Critical heating for runaway of an activated breakdown path

THE STATEMENT

A breakdown path is held at a fixed voltage V. It carries the current I = I₀ exp(−E/(kB T)) and loses heat at the rate G(T − T₀).

(i) If E > 4kB T₀, the cold steady state ends at the temperature
    Tc = (E/(2kB)) [1 − √(1 − 4kB T₀/E)].

(ii) The heating strength V I₀ at which it ends is
    (V I₀)c = G (kB Tc²/E) exp(E/(kB T₀) − Tc/T₀).

(iii) For E much larger than kB T₀, the tolerable rise Tc − T₀ tends to kB T₀²/E, in the sense that their ratio tends to 1.

(iv) If E ≤ 4kB T₀, there is no such end. Each voltage has one steady state, and the path settles there.

THE COMMENTS

[1] Beside "a breakdown path": the premises

The path has one temperature T and a constant heat capacity C > 0. Its surroundings stay at T₀ > 0. The thermal conductance G > 0 between the two is constant. The activation energy E > 0 and the prefactor I₀ > 0 depend neither on temperature nor on voltage. All the electrical power V I is turned into heat in the path. Everything below follows from these premises.

[2] Beside "held at a fixed voltage": what is fixed and what is varied

During each thermal transient V is constant. Between transients V may be set to a new value, and the question is whether the path then finds a steady state near the old one. Conservation of energy gives

    C dT/dt = V I₀ exp(−E/(kB T)) − G(T − T₀).

The voltage enters through the product V I₀ alone. This product is the heating strength. It is the power that the path would dissipate if the exponential were equal to 1, so it is larger than the actual power V I.

[3] Beside the heat balance: three pure numbers

Define

    y = T/T₀,   a = E/(kB T₀),   w = V I₀/(G T₀).

Dividing the balance by G T₀ gives

    (C/G) dy/dt = w exp(−a/y) − (y − 1).     (A)

Here a measures the activation, w the heating strength and y − 1 the temperature rise in units of T₀.

[4] Beside "steady state": one curve instead of two

A steady state makes the right side of (A) vanish. Since w exp(−a/y) is positive, such a state has y > 1. Multiplying by exp(a/y) isolates the heating strength:

    w = h(y),   with h(y) = (y − 1) exp(a/y).     (B)

The steady states at a given w are therefore the points where the curve h reaches the height w. The curve starts at h(1) = 0. It grows without bound as y → ∞, because the exponential then tends to 1 while y − 1 grows. Being continuous, h takes every positive value, so every w > 0 has at least one steady state. What can be lost is a particular steady state.

With h, equation (A) becomes

    (C/G) dy/dt = exp(−a/y) [w − h(y)].     (C)

The path warms where h(y) < w and cools where h(y) > w. This sign rule settles all questions of stability below.

[5] Beside the square root: where the quadratic comes from

Differentiate h by the product rule. The derivative of a/y is −a/y², hence

    h′(y) = exp(a/y) [1 − a(y − 1)/y²]
          = exp(a/y) (y² − a y + a)/y².     (D)

The factors exp(a/y) and 1/y² are positive. The sign of the slope is thus the sign of

    q(y) = y² − a y + a.

Its zeros are

    y₋ = (a/2)[1 − √(1 − 4/a)]   and   y₊ = (a/2)[1 + √(1 − 4/a)].

They are real and distinct if and only if a > 4, which is E > 4kB T₀.

[6] Beside "if E > 4kB T₀": both zeros are physical temperatures

Real zeros would be of no use if they lay below y = 1, where no steady state exists. Take a > 4. Then q(1) = 1 > 0, and the minimum of q lies at y = a/2 > 2. Both zeros therefore lie above 1. Moreover q(2) = 4 − a < 0, so 2 lies between them:

    1 < y₋ < 2 < y₊.

The curve h consequently rises from y = 1 to y₋, falls from y₋ to y₊, and rises again beyond y₊. It has a local maximum at y₋ and a local minimum at y₊.

[7] Beside the minus sign: why the lower zero is the answer

Rule (C) tells which steady states survive a disturbance. Where h rises through the height w, the path warms just below the crossing and cools just above it, so the state is stable. Where h falls through w, the signs are reversed and the state is unstable.

The states with 1 < y < y₋ form the cold branch, which is stable. Begin with V = 0 and y = 1, then raise the voltage so that w stays below h(y₋). After each upward step the path lies below its new cold state. Between the two, h is smaller than w, so the path warms until it settles at that new state. In this way it follows the cold branch up to the local maximum at y₋. The end of the cold branch is therefore

    Tc = T₀ y₋ = (E/(2kB)) [1 − √(1 − 4kB T₀/E)],

where T₀ a = E/kB was used. This is part (i). The other zero, y₊, is the lower end of the hot branch, which a path heated from T₀ has not yet reached.

[8] Beside "ends": what happens beyond the fold

At w = h(y₋) the cold state and the unstable state merge. This merger is the fold. Since h lies below w on both sides of y₋, the path warms on both sides, and a small upward disturbance carries it away from the fold.

Now let w > h(y₋). On the whole interval from 1 to y₊, the curve h stays at or below h(y₋), hence below w. Beyond y₊ it rises and meets w at one point, yₕ. By (C) the temperature increases without a stop from y = 1 to yₕ. This is the runaway. Within the premises it ends on the hot branch, because the current cannot exceed I₀. "Loss of steady operation" thus means loss of the cold steady state.

[9] Beside part (ii): the exponent can be simplified

At the fold q(y₋) = 0, which can be written

    a(y₋ − 1) = y₋².     (E)

Dividing (E) by y₋ gives a − a/y₋ = y₋, so a/y₋ = a − y₋. Insert this and (E) in (B):

    w_c = (y₋ − 1) exp(a/y₋) = (y₋²/a) exp(a − y₋).

Multiplication by G T₀ restores the units, because T₀ y₋²/a = kB Tc²/E. This gives part (ii).

The actual power at the fold is much simpler. In a steady state it equals the heat removed, so

    (V I)c = G(Tc − T₀) = G kB Tc²/E.

The same step yields the growth of the current. At equal voltage, the current at Tc divided by the current at T₀ is exp(a − a/y₋) = exp(Tc/T₀). Since Tc/T₀ lies between 1 and 2, self-heating has raised the current by a factor between e and e² when the cold branch ends.

[10] Beside part (iii): the limit and its bounds

For large a the formula for y₋ multiplies a large number by a small difference. Multiply numerator and denominator by 1 + √(1 − 4/a). The numerator becomes (a/2)(4/a) = 2, hence

    y₋ = 2/[1 + √(1 − 4/a)].

As a → ∞ the root tends to 1, and so does y₋. Relation (E) in ordinary units reads

    Tc − T₀ = kB Tc²/E.

Dividing by kB T₀²/E leaves (Tc/T₀)² = y₋², which tends to 1. This proves part (iii). Because 1 < y₋ < 2, the same relation gives bounds for every E > 4kB T₀:

    kB T₀²/E < Tc − T₀ < 4kB T₀²/E.

The limiting expression therefore lies below the tolerable rise whenever a fold exists.

[11] Beside part (iv): no real root means no runaway

For a < 4 the quadratic q has no real zero and is positive everywhere. By (D) the curve h then rises throughout. For a = 4 one finds q(y) = (y − 2)². The slope vanishes at the single point y = 2, and h still increases strictly.

In both cases h reaches each height w > 0 exactly once. Below that crossing h < w and the path warms; above it h > w and the path cools. From every starting temperature T ≥ T₀ the path approaches its one steady state. A continuous rise in voltage moves this state continuously, so there is no jump.

Only the curve for a = 5 has a falling stretch; it begins at the local maximum at y₋ = 1.38, where the cold branch ends. Plotted is the heating strength h(y) of the steady states against y = T/T₀, with a held fixed along each curve. For a = 4 the curve is level only at y = 2, and for a = 2 it rises throughout.

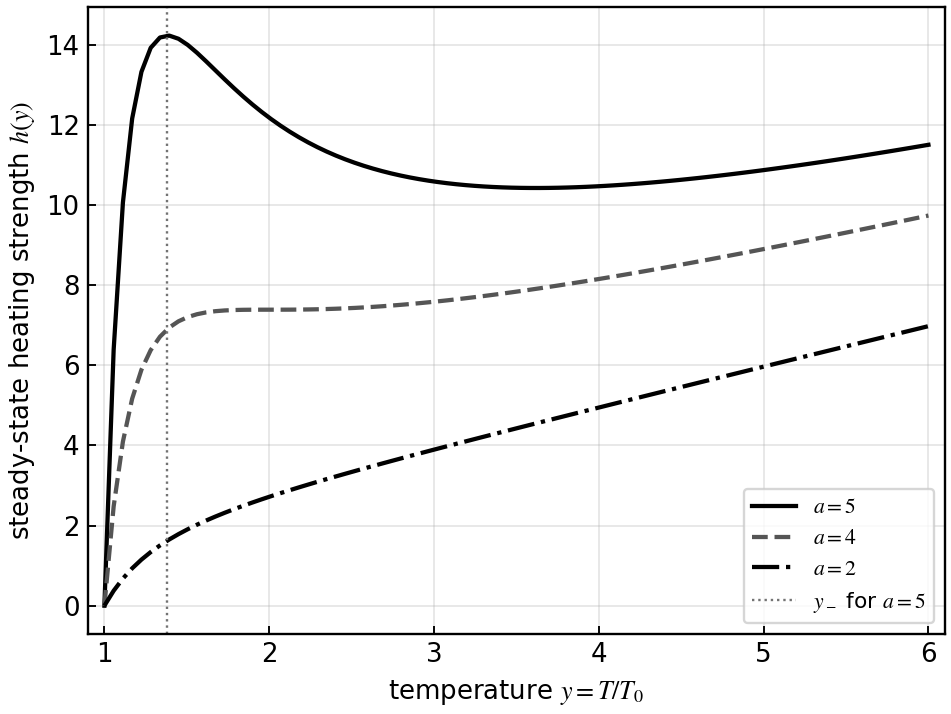

[12] Beside "no fold": how strong the feedback can become

Absence of a fold does not mean absence of feedback. Let

    λ(y) = a(y − 1)/y².

Linearise the right side of (A) about a steady state, using w exp(−a/y) = y − 1. A small deviation then decays at the rate (G/C)(1 − λ). So λ is the fraction of the restoring heat loss that is cancelled by the extra Joule heat. Its derivative is

    λ′(y) = a(2 − y)/y³,

which is positive below y = 2 and negative above. The largest feedback is therefore λ = a/4 = E/(4kB T₀), reached at T = 2T₀. The condition E > 4kB T₀ states that this maximum exceeds 1.

For a < 4 this limits the amplification. Taking the logarithm of (B) and differentiating gives

    d ln w / d ln(y − 1) = 1 − λ.

Since 0 < λ ≤ a/4, this slope lies between 1 − a/4 and 1. Integrate from a first steady state to a second one with higher w. The ratio r of the two temperature rises then satisfies

    w₂/w₁ ≤ r ≤ (w₂/w₁)^(1/(1 − a/4)).     (F)

[13] Beside "fixed voltage" once more: the circuit matters

Suppose in addition that the path is ohmic, I₀ = gV with a constant g > 0, and that a source fixes the current I instead of the voltage. This replaces the premise of a constant I₀ for the present comment. The voltage is then V = (I/g) exp(E/(kB T)), and the heating is V I = (I²/g) exp(E/(kB T)). It falls as T rises, while the heat loss grows. The two curves cross once, for every E > 0. The fold found above thus belongs to the fixed voltage as well as to the activation.

[14] Beside the numbers: a weakly activated path in SiO₂

Consider a model path through an SiO₂ layer at T₀ = 300 K, with an assumed activation energy E = 0.05 eV. The threshold is 4kB T₀ = 0.103 eV, which is larger than E. The quantity under the root in part (i) is 1 − 4kB T₀/E = −1.07. It is negative, so no critical temperature exists and part (iv) applies. With the same E, a fold would require surroundings colder than E/(4kB) = 145 K.

The largest feedback is λ = E/(4kB T₀) = 0.484. It is below 1, so even at T = 2T₀ a disturbance dies out.

To see the heating itself, take an assumed thermal conductance G = 10⁻⁷ W/K and an assumed prefactor I₀ = 5 × 10⁻⁵ A. Solving (B) at two voltages gives:

    V = 0.75 V:  T = 382.2 K, a rise of 82.2 K
    V = 1.5 V:  T = 571.9 K, a rise of 272 K

The heating strength grows by the factor 2, and the rise by the factor 3.31. The upper bound in (F) is 3.83, so the feedback is visible but bounded.

The expression kB T₀²/E would give 155 K here. It is not a tolerable rise, because its premise E > 4kB T₀ fails. At the higher voltage the model path exceeds this rise and is still in a stable steady state, where it dissipates 2.72 × 10⁻⁵ W. For these assumed parameters, raising the voltage makes the path hotter without a thermal runaway.